## Endoergic threshold law from reverse capture

**Statement.** Let an endoergic reaction lead from reactant level $i$ to product level $f$, with threshold $E_0>0$. Suppose that the reverse reaction is classical capture on the potential $-C_s/R^s$ with $s>2$, and that a fixed fraction $P$ of the captures ends in level $i$. Then

$$\sigma_{if}(E)=A_s\,\frac{(E-E_0)^{\,1-2/s}}{E}\quad(E>E_0),\qquad \sigma_{if}(E)=0\quad(E\le E_0),$$

$$A_s=P\,\frac{g_f\,\mu'}{g_i\,\mu}\,a_s,\qquad a_s=\frac{\pi s}{s-2}\left[\frac{(s-2)C_s}{2}\right]^{2/s}.$$

| Reverse capture | $s$ | Exponent of $E-E_0$ | Maximum of $\sigma_{if}$ |
|---|---|---|---|
| ion and induced dipole | 4 | 1/2 | $E=2E_0$ |
| dispersion | 6 | 2/3 | $E=3E_0$ |
| hard spheres | $\infty$ | 1 | none at finite $E$ |

**Conventions.**

- $E$ and $E'$ are the kinetic energies of relative motion in the reactant and product channels, and $\mu$ and $\mu'$ are the reduced masses.
- The internal energies $\epsilon_i$ and $\epsilon_f$ define $E_0=\epsilon_f-\epsilon_i$. Energy conservation, $E+\epsilon_i=E'+\epsilon_f$, gives $E'=E-E_0$.
- The degeneracies $g_i$ and $g_f$ count all internal sublevels of both partners. A cross section is averaged over the sublevels of the initial level and summed over those of the final level.
- $\sigma_{if}$ belongs to the forward reaction and $\sigma_{fi}$ to the reverse one.

The proof takes Problems 1 to 3. Problem 4 turns the cross section into a rate constant, and Problem 5 applies both to $\mathrm{C^+ + H_2 \to CH^+ + H}$.

---

### Problem 1. The capture cross section

Two particles approach with energy $E'$ and impact parameter $b$ on the potential $V(R)=-C_s/R^s$, with $C_s>0$ and $s>2$. Capture means that the classical trajectory runs inward without a turning point. Show that

$$\sigma_{\rm cap}(E')=a_s\,E'^{-2/s},$$

and find the hard-sphere limit.

**Solution.** The cross section is $\pi b_{\max}^2$, where $b_{\max}^2$ is the minimum of a function of $R$.

Conservation of energy and angular momentum gives the radial kinetic energy

$$\tfrac12\mu'\dot R^2=E'-\frac{E'b^2}{R^2}+\frac{C_s}{R^s}.$$

It is positive at a distance $R$ if and only if

$$b^2<f(R),\qquad f(R)=R^2+\frac{C_s}{E'}\,R^{2-s}.$$

Capture requires this at every $R$. Since $s>2$, $f$ grows without bound for $R\to0$ and for $R\to\infty$, so it has a minimum, and $b_{\max}^2=\min f$. A larger $b$ makes the radial kinetic energy vanish at some distance, where the incoming particle turns back.

The condition $f'(R)=0$ reads

$$2R-(s-2)\frac{C_s}{E'}R^{1-s}=0,\qquad\text{so}\qquad R_*^s=\frac{(s-2)C_s}{2E'} .$$

This is the single stationary point. Inserting $C_s/(E'R_*^s)=2/(s-2)$ into $f$ gives

$$b_{\max}^2=R_*^2\left(1+\frac{2}{s-2}\right)=\frac{s}{s-2}\left[\frac{(s-2)C_s}{2E'}\right]^{2/s}.$$

Multiplication by $\pi$ gives the stated result. For $s=4$ it becomes $\sigma_{\rm cap}=2\pi\sqrt{C_4/E'}$.

For the hard-sphere limit write $C_s=\varepsilon d^s$ with fixed $\varepsilon>0$ and $d>0$. As $s\to\infty$, the potential $-\varepsilon(d/R)^s$ tends to zero for $R>d$ and to $-\infty$ for $R<d$, which describes an absorbing sphere of radius $d$. The cross section is

$$\sigma_{\rm cap}=\pi d^2\,\frac{s}{s-2}\left[\frac{(s-2)\varepsilon}{2E'}\right]^{2/s}\longrightarrow\ \pi d^2,$$

because $s/(s-2)\to1$ and the logarithm of the last factor, $(2/s)\ln[(s-2)\varepsilon/(2E')]$, tends to zero.

---

### Problem 2. Reversibility of level-to-level cross sections

The forces are invariant under time reversal and no external magnetic field acts. Show that at equal total energy

$$g_i\,\mu E\,\sigma_{if}(E)=g_f\,\mu'E'\,\sigma_{fi}(E').$$

**Solution.** Both sides are proportional to the same sum of squared scattering-matrix elements.

Let $\alpha$ run over the channel states of level $i$ and $\beta$ over those of level $f$, at total angular momentum $J$. With $k^2=2\mu E/\hbar^2$, the partial-wave expression for the cross section is

$$\sigma_{if}(E)=\frac{\pi}{g_ik^2}\,N_{if},\qquad N_{if}=\sum_J(2J+1)\sum_{\alpha\in i}\sum_{\beta\in f}\left|S^J_{\beta\alpha}\right|^2 .$$

For the reverse process, $k'^2=2\mu'E'/\hbar^2$ and

$$\sigma_{fi}(E')=\frac{\pi}{g_fk'^2}\,N_{fi}.$$

Time-reversal invariance makes $S^J$ symmetric for a suitable choice of the phases of the channel states. Hence $|S^J_{\beta\alpha}|^2=|S^J_{\alpha\beta}|^2$ and $N_{if}=N_{fi}$. It follows that

$$g_ik^2\sigma_{if}=g_fk'^2\sigma_{fi}.$$

Inserting $k^2$ and $k'^2$ and cancelling $2/\hbar^2$ gives the claim.

---

### Problem 3. The threshold law and its maximum

Let a fraction $P$ of the captures from level $f$ end in level $i$, with $P$ independent of $E'$. Derive $\sigma_{if}(E)$, its leading form just above threshold, and the position of its maximum.

**Solution.** The cross section is the one in the opening statement. For finite $s$ its maximum lies at

$$E_{\rm pk}=\frac{s}{2}\,E_0 .$$

The premise on $P$ and Problem 1 give the reverse cross section

$$\sigma_{fi}(E')=P\,a_s\,E'^{-2/s}.$$

Problem 2, solved for the forward cross section, then yields

$$\sigma_{if}(E)=\frac{g_f\mu'}{g_i\mu}\,\frac{E'}{E}\,P\,a_s\,E'^{-2/s}
=A_s\,\frac{(E-E_0)^{1-2/s}}{E}.$$

Below $E_0$ the product channel is closed and the cross section is zero. The factor $E'$ comes from the product momentum squared. The capture law removes the power $2/s$ from it, which leaves the exponent

$$n=1-\frac2s .$$

The values $s=4$, $s=6$ and $s\to\infty$ give $n=1/2$, $2/3$ and $1$.

As $E\to E_0$ from above, the denominator tends to $E_0$, so the leading form is

$$\sigma_{if}\simeq\frac{A_s}{E_0}\,(E-E_0)^{n}.$$

For finite $s$ we have $n<1$, and the curve leaves threshold with a vertical tangent. For hard spheres it leaves with the finite slope $A_\infty/E_0$.

At the maximum the logarithmic derivative vanishes:

$$\frac{n}{E-E_0}-\frac1E=0,\qquad E_{\rm pk}=\frac{E_0}{1-n}=\frac{s}{2}E_0 .$$

The derivative is positive below this energy and negative above it. For hard spheres $\sigma_{if}=A_\infty(1-E_0/E)$ increases at every $E>E_0$, so no maximum occurs at finite energy.

Ion–induced-dipole capture ($s=4$), dispersion capture ($s=6$) and hard spheres are compared in the plot of $\sigma_{if}$, in units of $A_sE_0^{-2/s}$, against the excess energy $(E-E_0)/E_0$, with both axes logarithmic. Close to threshold the curves are nearly straight, with slopes $n=1/2$, $2/3$ and $1$. Farther up, the first two pass through broad maxima at $E-E_0=E_0$ and $2E_0$, while the hard-sphere curve keeps rising and levels off.

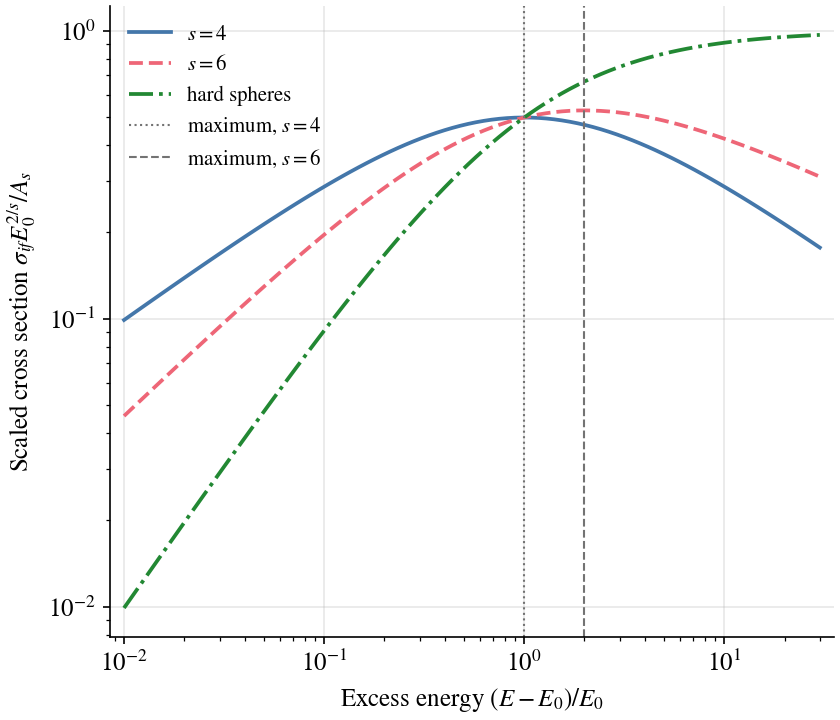

The product $E\sigma_{if}=A_s(E-E_0)^n$ is a pure power. A plot of $\ln(E\sigma_{if})$ against $\ln(E-E_0)$ is therefore a straight line of slope $n$.

---

### Problem 4. The rate constant

The reactants are in level $i$, and their relative motion has a Maxwell distribution at temperature $T$. Find the rate constant $k_{if}(T)$ and the activation energy $E_a=k_BT^2\,d\ln k_{if}/dT$. Check the result against chemical equilibrium.

**Solution.**

$$k_{if}(T)=\sqrt{\frac{8}{\pi\mu}}\;A_s\,\Gamma\!\left(2-\frac2s\right)(k_BT)^{1/2-2/s}\,e^{-E_0/k_BT},$$

$$E_a=E_0+\left(\frac12-\frac2s\right)k_BT .$$

The rate constant is the average of $v\sigma_{if}$ with $v=\sqrt{2E/\mu}$. The Maxwell distribution of the relative energy is

$$\frac{2}{\sqrt\pi}\,(k_BT)^{-3/2}\sqrt E\,e^{-E/k_BT}\,dE,$$

and therefore

$$k_{if}=\sqrt{\frac{8}{\pi\mu}}\,(k_BT)^{-3/2}\int_{E_0}^\infty E\,\sigma_{if}(E)\,e^{-E/k_BT}\,dE .$$

The factor $E$ cancels the denominator of the threshold law. With $E'=E-E_0$ the integral becomes

$$A_s\,e^{-E_0/k_BT}\int_0^\infty E'^{\,1-2/s}e^{-E'/k_BT}\,dE'
=A_s\,e^{-E_0/k_BT}\,\Gamma\!\left(2-\frac2s\right)(k_BT)^{2-2/s},$$

which gives $k_{if}$. Differentiation of $\ln k_{if}$ gives $E_a$.

For $s=4$ the power of $T$ vanishes. With $\Gamma(3/2)=\sqrt\pi/2$,

$$k_{if}=A_4\sqrt{\frac2\mu}\;e^{-E_0/k_BT},\qquad E_a=E_0 .$$

The rate constant then has the Arrhenius form with a temperature-independent prefactor. For $s=6$ the activation energy is $E_0+k_BT/6$, and for hard spheres it is $E_0+k_BT/2$.

*Equilibrium check.* The same average over the reverse cross section gives

$$k_{fi}=\sqrt{\frac{8}{\pi\mu'}}\;P\,a_s\,\Gamma\!\left(2-\frac2s\right)(k_BT)^{1/2-2/s}.$$

Division and insertion of $A_s$ lead to

$$\frac{k_{if}}{k_{fi}}=\frac{g_f}{g_i}\left(\frac{\mu'}{\mu}\right)^{3/2}e^{-E_0/k_BT}.$$

This is the ratio of the partition functions per volume of the two levels. The total mass is the same on both sides, so the relative motion and the internal degeneracies remain. The exponent $s$ and the fraction $P$ have cancelled, as equilibrium requires.

---

### Problem 5. Application to $\mathrm{C^+ + H_2 \to CH^+ + H}$

A model of a hydrogen–carbon process plasma contains the reaction

$$\mathrm{C^+ + H_2}(i)\to\mathrm{CH^+}(f)+\mathrm{H}.$$

The given masses are $m_{\rm C}=$ 12 amu and $m_{\rm H}=$ 1.008 amu. The electron missing from each ion is left out of its mass balance. The model uses three assumed parameters:

- threshold $E_0=$ 0.4 eV;
- polarisability volume of the H atom $\alpha'=$ 0.7 Å$^3$;
- statistical factor $w=Pg_f/g_i=$ 0.4.

In the reverse channel, $\mathrm{CH^+}$ acts as a point charge $e$ on an isotropically polarisable H atom. The premises of Problems 1 to 4 are adopted. Find the cross section, the ion energies in the laboratory frame at threshold and at the maximum, and the rate constant at $T=$ 1000 K.

**Solution.** The exponent is 1/2, and the cross section peaks at $E=2E_0=$ 0.800 eV with the value 2.42 Å$^2$. The rate constant at 1000 K is 3.12 × 10⁻¹² cm$^3$ s$^{-1}$. These are results of the model.

*Potential.* The charge produces the field $F=e/(4\pi\varepsilon_0R^2)$ at the atom. The induction energy is $-\tfrac12(4\pi\varepsilon_0\alpha')F^2$, so

$$V(R)=-\frac{C_4}{R^4},\qquad C_4=\frac{\alpha'e^2}{8\pi\varepsilon_0}.$$

Hence $s=4$ and $n=1/2$.

*Reduced masses.*

$$\mu=\frac{2m_{\rm H}m_{\rm C}}{m_{\rm C}+2m_{\rm H}},\qquad
\mu'=\frac{m_{\rm H}(m_{\rm C}+m_{\rm H})}{m_{\rm C}+2m_{\rm H}} .$$

Their values are 1.73 amu and 0.936 amu.

*Cross section.* Problem 3 with $a_4=2\pi\sqrt{C_4}$ gives

$$\sigma_{if}(E)=2\pi w\,\frac{\mu'}{\mu}\,\sqrt{C_4}\;\frac{\sqrt{E-E_0}}{E},\qquad
\sigma_{\rm pk}=\frac{\pi w\mu'}{\mu}\sqrt{\frac{C_4}{E_0}} .$$

| $E/E_0$ | $E$ (eV) | $\sigma_{if}$ (Å$^2$) | $(E-E_0)/E_0$ | $E\sigma_{if}/(E_0\sigma_{\rm pk})$ |
|---|---|---|---|---|
| 5/4 | 0.500 | 1.93 | 1/4 | 1 |
| 2 | 0.800 | 2.42 | 1 | 2 |
| 5 | 2 | 1.93 | 4 | 4 |

From row to row the excess energy grows fourfold and $E\sigma_{if}$ doubles, which is the exponent 1/2.

*Laboratory energy.* An ion of speed $v$ that meets an $\mathrm{H_2}$ molecule at rest has $E_{\rm lab}=\tfrac12m_{\rm C}v^2$, while $E=\tfrac12\mu v^2$. Therefore

$$E_{\rm lab}=\frac{m_{\rm C}}{\mu}E=\frac{m_{\rm C}+2m_{\rm H}}{2m_{\rm H}}\,E .$$

The threshold lies at an ion energy of 2.78 eV and the maximum at 5.56 eV.

*Rate constant.* Problem 4 with $s=4$ gives

$$k_{if}(T)=2\pi w\,\frac{\mu'}{\mu}\sqrt{\frac{2C_4}{\mu}}\;e^{-E_0/k_BT}.$$

The prefactor is 3.23 × 10⁻¹⁰ cm$^3$ s$^{-1}$. At 1000 K the exponential reduces it to the rate constant stated above. At twice this temperature the rate constant is 3.17 × 10⁻¹¹ cm$^3$ s$^{-1}$. The prefactor is the same at both temperatures, so the ratio of the two rate constants is $e^{E_0/(2k_BT)}=$ 10.2, with $T$ the lower temperature.